Test a few identical components until each has failed, and the failure times show how strongly failures bunch together in time. In the Weibull law, the fraction still working at time $t$ is $\exp[-(t/\eta)^\beta]$, where $\eta$ sets the time scale and the slope $\beta$ sets the bunching: the larger $\beta$, the tighter the bunch. A maximum-likelihood fit to only two or three lifetimes can miss the true slope badly. The graph shows how often it comes out too steep, calculated for ideal samples that follow this law exactly.

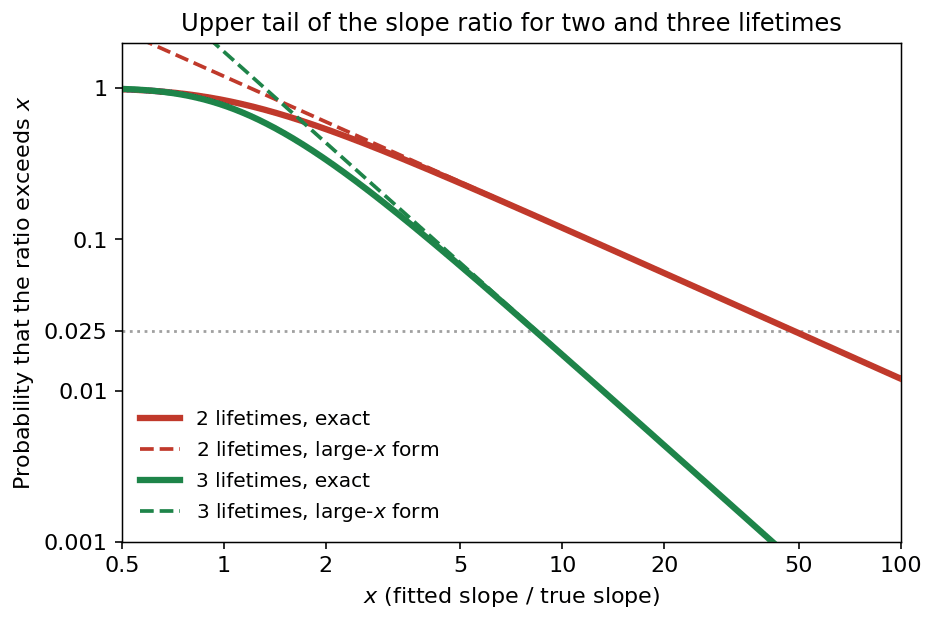

The horizontal axis gives $x$, the fitted slope divided by the true slope, from 0.5 to 100. The vertical axis gives the probability that the ratio exceeds $x$, from 0.001 at the bottom to about 2 at the top. Both axes are logarithmic, so equal distances mean equal factors.

Two thick solid curves, red for two lifetimes and green for three, start almost together at the upper left, just below probability 1. Both bend downwards, and green soon drops below red. Further right each becomes a straight line, with green much the steeper. Red reaches the right edge at a probability slightly above 0.01. Green leaves through the bottom edge at $x$ just above 40.

Each solid curve has a thin dashed partner of the same colour, a straight line showing its large-$x$ form. The dashed lines enter through the top edge, cross each other near $x=1.5$, and merge with their solid curves at around $x=5$. Where they run above 1 they can't be probabilities; they are useful only further right.

A grey dotted horizontal line marks probability 0.025. Red meets it just short of $x=50$; green meets it between 5 and 10, nearer to 10.

**What the steepness means.** On the straight part of red, ten times the $x$ means a tenth of the probability. On green, ten times the $x$ means a hundredth. So the tails follow $1/x$ and $1/x^2$.

The reason is coincidence. The fit judges bunching by the spacing of the lifetimes on a logarithmic time axis, and squeezing all the spacings by some factor raises the fitted slope by that factor. With two lifetimes, one gap must be small by chance, and the probability of that is proportional to the small size allowed. With three, two neighbouring gaps must be small together, which brings in that size twice.

**An estimate beyond the frame.** How often do three lifetimes give a slope more than 100 times too steep? The green curve has left the graph by then, but its straight line can be continued. Start where green meets the dotted line. From there to $x=100$ is a factor of about 12, so the probability falls by about $12^2=144$:

$$\frac{0.025}{144}\approx 0.00017,$$

or roughly one sample in 6000. For two lifetimes, the right end of the red curve gives about 0.012, one sample in about 80. A single extra component makes this extreme error some 70 times rarer.

**What happens to the average.** For a positive quantity such as this ratio, the average equals the area under its exceedance curve, drawn on ordinary, evenly spaced axes. Follow red from $x=10$ to 20, then from 20 to 40. The second strip is twice as wide but half as high, so it adds the same area. Every further doubling does so again, and the total grows without limit: with two lifetimes, the ratio has no finite average. On green, the second strip is twice as wide but only a quarter as high. Each doubling adds half as much as the one before, and the sum settles. The third lifetime therefore does more than reduce the error: it gives the fitted slope a finite average.